# Localisation and heat flow in a random GaAs/AlAs multilayer

## 1. The model and its pure numbers

Longitudinal phonons travel along [001], normal to layers of 4 monolayers each. A layer is GaAs or AlAs, drawn independently, with AlAs fraction $c=$ 0.5. Each layer moves as one mass, a premise that requires a small wave phase across a layer:

$$m_n\ddot u_n=K(u_{n+1}-2u_n+u_{n-1}).$$

Masses and springs refer to one in-plane cell of area $a^2/2$. With $p$ monolayers per layer, the thickness is $d=pa/2$ and $K=C_{11}a/p$. The model uses $C_{11}=$ 119.9 GPa for both materials, the compiled value for AlAs (Krieger 1995); its use for GaAs is an assumption. The lattice constant is assumed to be 0.57 nm. The numbers below are therefore the model's.

Write $\langle m\rangle$ for the mean mass and define

$$\omega_0=\sqrt{K/\langle m\rangle},\quad x=\frac{\omega^2}{\omega_0^2},\quad \delta_n=\frac{m_n-\langle m\rangle}{\langle m\rangle},\quad \sigma^2=\langle\delta^2\rangle .$$

Let $\gamma$ be the growth rate of the amplitude per layer. It has no dimension, so it depends on $x$ and the distribution of $\delta$ alone. Here $\sigma^2=$ 0.0301 and $\omega_0/2\pi=$ 727 GHz.

**Predict:** disorder enters the equation of motion as $x\delta_n$. Does $\gamma$ then start as $x^2$?

## 2. Low frequency: the Matsuda–Ishii law

It starts as $x$, because a slow wave amplifies the perturbation. Set $2\cos k=2-x$, so that $\sin^2k=x(1-x/4)$, and introduce an amplitude and a phase:

$$u_n=A_n\sin\theta_n,\qquad \frac{u_n\cos k-u_{n-1}}{\sin k}=A_n\cos\theta_n .$$

One layer takes $(\sin\theta,\cos\theta)$ to $(\sin\theta,\cos\theta-\eta\sin\theta)$ and then rotates it by $k$, where $\eta_n=x\delta_n/\sin k$. Hence

$$\frac{A_{n+1}^2}{A_n^2}=1-\eta_n\sin2\theta_n+\eta_n^2\sin^2\theta_n .$$

The phase $\theta_n$ depends on earlier masses, so it is independent of $\eta_n$. Stationarity gives $(1-e^{2ik})\langle e^{2i\theta}\rangle=O(\langle\eta^2\rangle)$, thus $\langle e^{2i\theta}\rangle=O(\sigma^2\sqrt x)$. The fourth harmonic obeys the same estimate. For bounded $\delta$ the phase therefore becomes uniform as $x\to0$. Expanding half the logarithm to second order gives

$$\gamma=\frac{\langle\eta^2\rangle}{2}\left(\frac12-\frac14\right)=\frac{\langle\eta^2\rangle}{8}\;\to\;\frac{\sigma^2x}{8}=\frac{\mathrm{Var}(m)\,\omega^2}{8K\langle m\rangle}.$$

At order $\sigma^2$, away from the band centre and edges, the frequency correction follows from $\sin^2k$:

$$\gamma=\frac{\sigma^2x}{8(1-x/4)}=\frac{\sigma^2x}{8}\left(1+\frac x4+\dots\right).$$

At 100 GHz the low-frequency law gives a localisation length $d/\gamma=$ 1.60 × 10⁴ nm.

**Strong disorder.** The derivation needs $|\delta|\sqrt x\ll1$ for every mass and $\sigma^2\sqrt x\ll1$. Larger mass contrast can thus narrow the range in which the derivation is justified: $\omega$ must lie well below both $\omega_0/|\delta|_{\max}$ and $\omega_0/\sigma^2$.

**High frequency.** Let $X_n=m_n\omega^2/K>4$ for every layer. The ratio $R_n=u_{n+1}/u_n$ obeys $R_n=2-X_n-1/R_{n-1}$, and its magnitude stays above 1 once it starts there. For large $X_n$,

$$\gamma=\langle\ln X\rangle-2\langle1/X\rangle+O(X^{-2}).$$

Growth is now present without disorder. For the weak mass contrast of this multilayer, the change from the linear law to the logarithm lies at $x$ of order one: the linear law needs $x\ll4$, and $X_n>4$ holds for every layer above $x=$ 4.84.

## 3. Composition and layer thickness

**Predict:** at fixed frequency, how does $\gamma$ vanish towards pure GaAs and pure AlAs?

Let $m_G$ be the mass of a GaAs layer and $r$ the fractional mass reduction on replacing it by AlAs. Then $\langle m\rangle=m_G(1-cr)$ and

$$\gamma=\frac{m_G\omega^2}{8K}\,\frac{r^2c(1-c)}{1-cr}.$$

For small $c$ the last fraction is $r^2c[1-(1-r)c+\dots]$. For small $c'=1-c$ it is $r^2c'[1-c'/(1-r)+\dots]/(1-r)$. Both ends are linear in the minority fraction.

A thicker layer has $\langle m\rangle\propto p$ and $K\propto1/p$, while $\sigma^2$ is unchanged. Thus $\omega_0\propto1/p$, $\gamma\propto p^2$ per layer, and $\gamma/d\propto p$ per length.

## 4. Which modes cross $N$ layers?

Use $s=2\gamma N$ as the scaled length. At low frequency,

$$s=\frac{\sigma^2N}{4}\frac{\omega^2}{\omega_0^2}=\frac{\omega^2}{\omega_N^2},\qquad \omega_N=\frac{2\omega_0}{\sigma\sqrt N}.$$

The line $s=1$ separates transmitted from localised modes. The mode density at low frequency is $N/(\pi\omega_0)$, so the number below this line is

$$\frac{N\omega_N}{\pi\omega_0}=\frac{2\sqrt N}{\pi\sigma}.$$

**Predict:** do these $\sqrt N$ modes fix the exponent of heat conduction? They do so together with the coupling at the ends.

## 5. Free ends: Rubin–Greer baths

Attach ordered half-infinite chains with mass $\langle m\rangle$ and spring $K$. Let $\mathcal T$ be the transmission and $G$ the disorder-averaged heat current divided by the small temperature difference. For classical baths

$$G=\frac{k_B}{2\pi}\int_0^\infty\langle\mathcal T\rangle\,d\omega,\qquad \kappa_N=NG .$$

Here $\kappa_N$ is a conductivity with length counted in layers. It belongs to the one longitudinal channel with zero in-plane wavevector.

Let $M$ be the product of the shears and rotations of Section 2, and $z=\frac12\mathrm{tr}\,MM^T=2/\mathcal T-1$. Since $\det M=1$, a new layer changes $z$ by

$$\Delta z=-\eta\sqrt{z^2-1}\,\sin\varphi+\frac{\eta^2}{2}\left(z+\sqrt{z^2-1}\,\cos\varphi\right).$$

For uniform $\varphi$, the mean is $4\gamma z$ and the leading variance is $4\gamma(z^2-1)$. With $ds=2\gamma$ per layer, the mean transmission $f(s,z)$ from a starting value $z$ obeys

$$\partial_sf=\partial_z\left[(z^2-1)\partial_zf\right],\qquad f(0,z)=\frac{2}{1+z}.$$

The Mehler–Fock transform solves this equation. At $z=1$ it gives

$$F(s)=\langle\mathcal T\rangle=2\pi\int_0^\infty\frac{\tau\tanh\pi\tau}{\cosh\pi\tau}\,e^{-(\tau^2+1/4)s}\,d\tau .$$

The two limits are

$$F=1-s+s^2+\dots,\qquad F=\frac{\pi^{5/2}}{2s^{3/2}}e^{-s/4}\left(1-\frac{5\pi^2}{4s}+\dots\right).$$

The first comes from applying the differential operator at $z=1$, the second from expanding the integrand at small $\tau$. Substituting $\omega=\omega_Ny$ yields

$$G_{\rm free}=\frac{k_B\omega_N}{2\pi}C,\qquad C=\int_0^\infty F(y^2)\,dy=\frac{\sqrt\pi}{8}\int_{-\infty}^{\infty}\frac{d\tau}{\cosh(\pi\tau)\,(\tau^2+1/4)^{3/2}},$$

where the last form follows by parts. Numerically $C=$ 1.08. Thus $\kappa_N\propto N^{1/2}$.

**Where does this law begin?** For $\sigma^2N\to0$, the whole band $0<\omega<2\omega_0$ transmits and $G=k_B\omega_0/\pi$, hence $\kappa_N\propto N$. The two asymptotes meet at $N=C^2/\sigma^2=$ 39.1. The low-frequency derivation requires $N\gg4/\sigma^2=$ 133.

## 6. Fixed ends: Casher–Lebowitz baths

Now hold $u_0=u_{N+1}=0$. White-noise baths act on layers 1 and $N$ with friction force $-\lambda\dot u$. Define $\Lambda=\lambda/\sqrt{K\langle m\rangle}$, assumed to be 0.1 in the numerical model.

**Predict:** a slow wave has a node at the wall. Which power of $\omega$ does this cost?

A mode $\psi$, normalised by $\sum_nm_n\psi_n^2=1$, exchanges energy at rates $\Gamma_L=\lambda\psi_1^2$ and $\Gamma_R=\lambda\psi_N^2$. Energy balance gives it a conductance $k_B\Gamma_L\Gamma_R/(\Gamma_L+\Gamma_R)$. This uses separate modes; the ratio of width to mean spacing is of order $\Lambda x$ and tends to zero.

Start a solution from $u_0=0$ and let $S=\sum_nm_nu_n^2$. Differentiating the recursion gives, at a mode, $|du_{N+1}/d\omega|=2\omega S/(K|u_N|)$. At the ends $u_1^2=A_1^2\sin^2k$ and $u_N^2=A_{N+1}^2\sin^2k$. In the product of mode density and mode conductance, $S$ cancels. Averaging over a uniform final phase leaves

$$G_{\rm fix}=\frac{k_B}{2\pi}\int_0^\infty2\Lambda x\,H(s)\,d\omega,\qquad H=2\left\langle\frac1{1+e^w}\right\rangle,\quad e^w=\frac{A_{N+1}^2}{A_1^2}.$$

The steps of $w$ have mean $2\gamma$ and variance $4\gamma$. For $N\to\infty$ at fixed $s$, the central limit theorem makes $w$ normal with mean $s$ and variance $2s$. Consequently

$$H(s)=\int_{-\infty}^{\infty}\frac{e^{-(\tau^2+1/4)s}}{\cosh\pi\tau}\,d\tau,\qquad \int_0^\infty y^2H(y^2)\,dy=2C .$$

Since $x=4y^2/(\sigma^2N)$,

$$G_{\rm fix}=\frac{16\Lambda}{\sigma^2N}\,G_{\rm free}.$$

The node costs $\omega^2$, thus one power of $N$, and $\kappa_N\propto N^{-1/2}$.

The plot below compares how the frequencies contribute to the classical conductance with free and fixed ends, through $F(s)$ and $sH(s)$ at $s=\omega^2/\omega_N^2$; the fixed-end factor $2\Lambda xH$ is divided by $8\Lambda/(\sigma^2N)$, so neither curve depends on $N$ or $\Lambda$. With free ends the slowest waves contribute most, whereas with fixed ends their contribution vanishes and the maximum lies above $\omega_N$. Localisation suppresses both curves at high frequency.

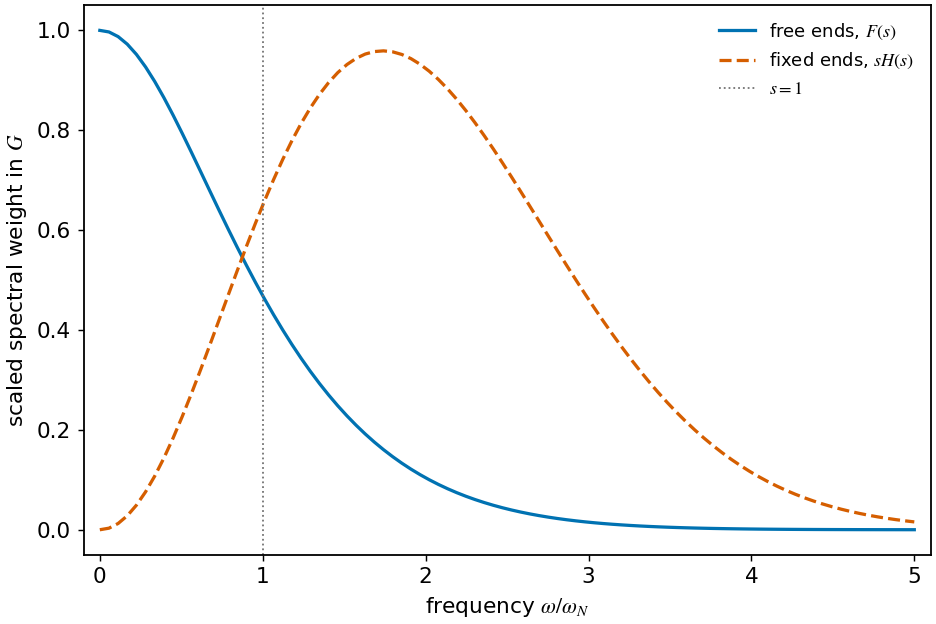

**Strong friction.** Matching a wave to a damped end gives the absorbed fraction

$$\alpha=\frac{4\Lambda\sqrt x\,\sin k}{1+2\Lambda\sqrt x\,\sin k+\Lambda^2x}.$$

For small $x$ and $\Lambda^2x$ it is $4\Lambda x[1-(\Lambda^2+2\Lambda+\tfrac18)x+\dots]$. For $\Lambda\gg1$ there is a window $1/\Lambda^2\ll x\ll1$ in which $\alpha\to4/\Lambda$. The factor $2\Lambda x=\alpha/2$ then loses its frequency dependence, and $\kappa_N\propto N^{1/2}$ over $4/\sigma^2\ll N\ll4\Lambda^2/\sigma^2$. Beyond this window the exponent becomes $-1/2$.

## 7. Temperature

**Predict:** what replaces $\omega_N$ as the cutoff in a cold multilayer with free ends?

The thermal frequency does. Quantum baths multiply the integrand of $G$ by $E(v)=(v/2)^2/\sinh^2(v/2)$, with $v=\hbar\omega/k_BT$. At small $v$, $E=1-v^2/12+\dots$. The crossover is $T_N=\hbar\omega_N/k_B$. For $T\ll T_N$, inserting $F=1-s$ gives

$$G_{\rm free}=\frac{\pi k_B^2T}{6\hbar}\left[1-\frac{4\pi^2}{5}\left(\frac{T}{T_N}\right)^2+\dots\right].$$

For 1000 layers, $T_N=$ 12.7 K. At 300 K, $\hbar\omega_N$ is below a tenth of $k_BT$, so the classical formulas apply to the table.

## 8. Numbers for the multilayer

| Layers $N$ | Length (nm) | $\omega_N/2\pi$ (GHz) | Modes with $s<1$ | $\kappa_N$, free (W/K) | $\kappa_N$, fixed (W/K) |
|---|---|---|---|---|---|
| 1000 | 1140 | 265 | 116 | 3.97 × 10⁻⁹ | 2.11 × 10⁻¹⁰ |
| 10000 | 11400 | 83.9 | 367 | 1.26 × 10⁻⁸ | 6.68 × 10⁻¹¹ |
| 100000 | 1.14 × 10⁵ | 26.5 | 1160 | 3.97 × 10⁻⁸ | 2.11 × 10⁻¹¹ |

**Last prediction:** keep the total length $L$ fixed and double the layer thickness. How does $\omega_N$ change?

Since $\omega_0\propto1/p$ and $N=L/d\propto1/p$, the cutoff obeys $\omega_N\propto\omega_0/\sqrt N\propto p^{-1/2}$. It falls by the factor $\sqrt2$, and the free-end conductance $G_{\rm free}$ falls by the same factor.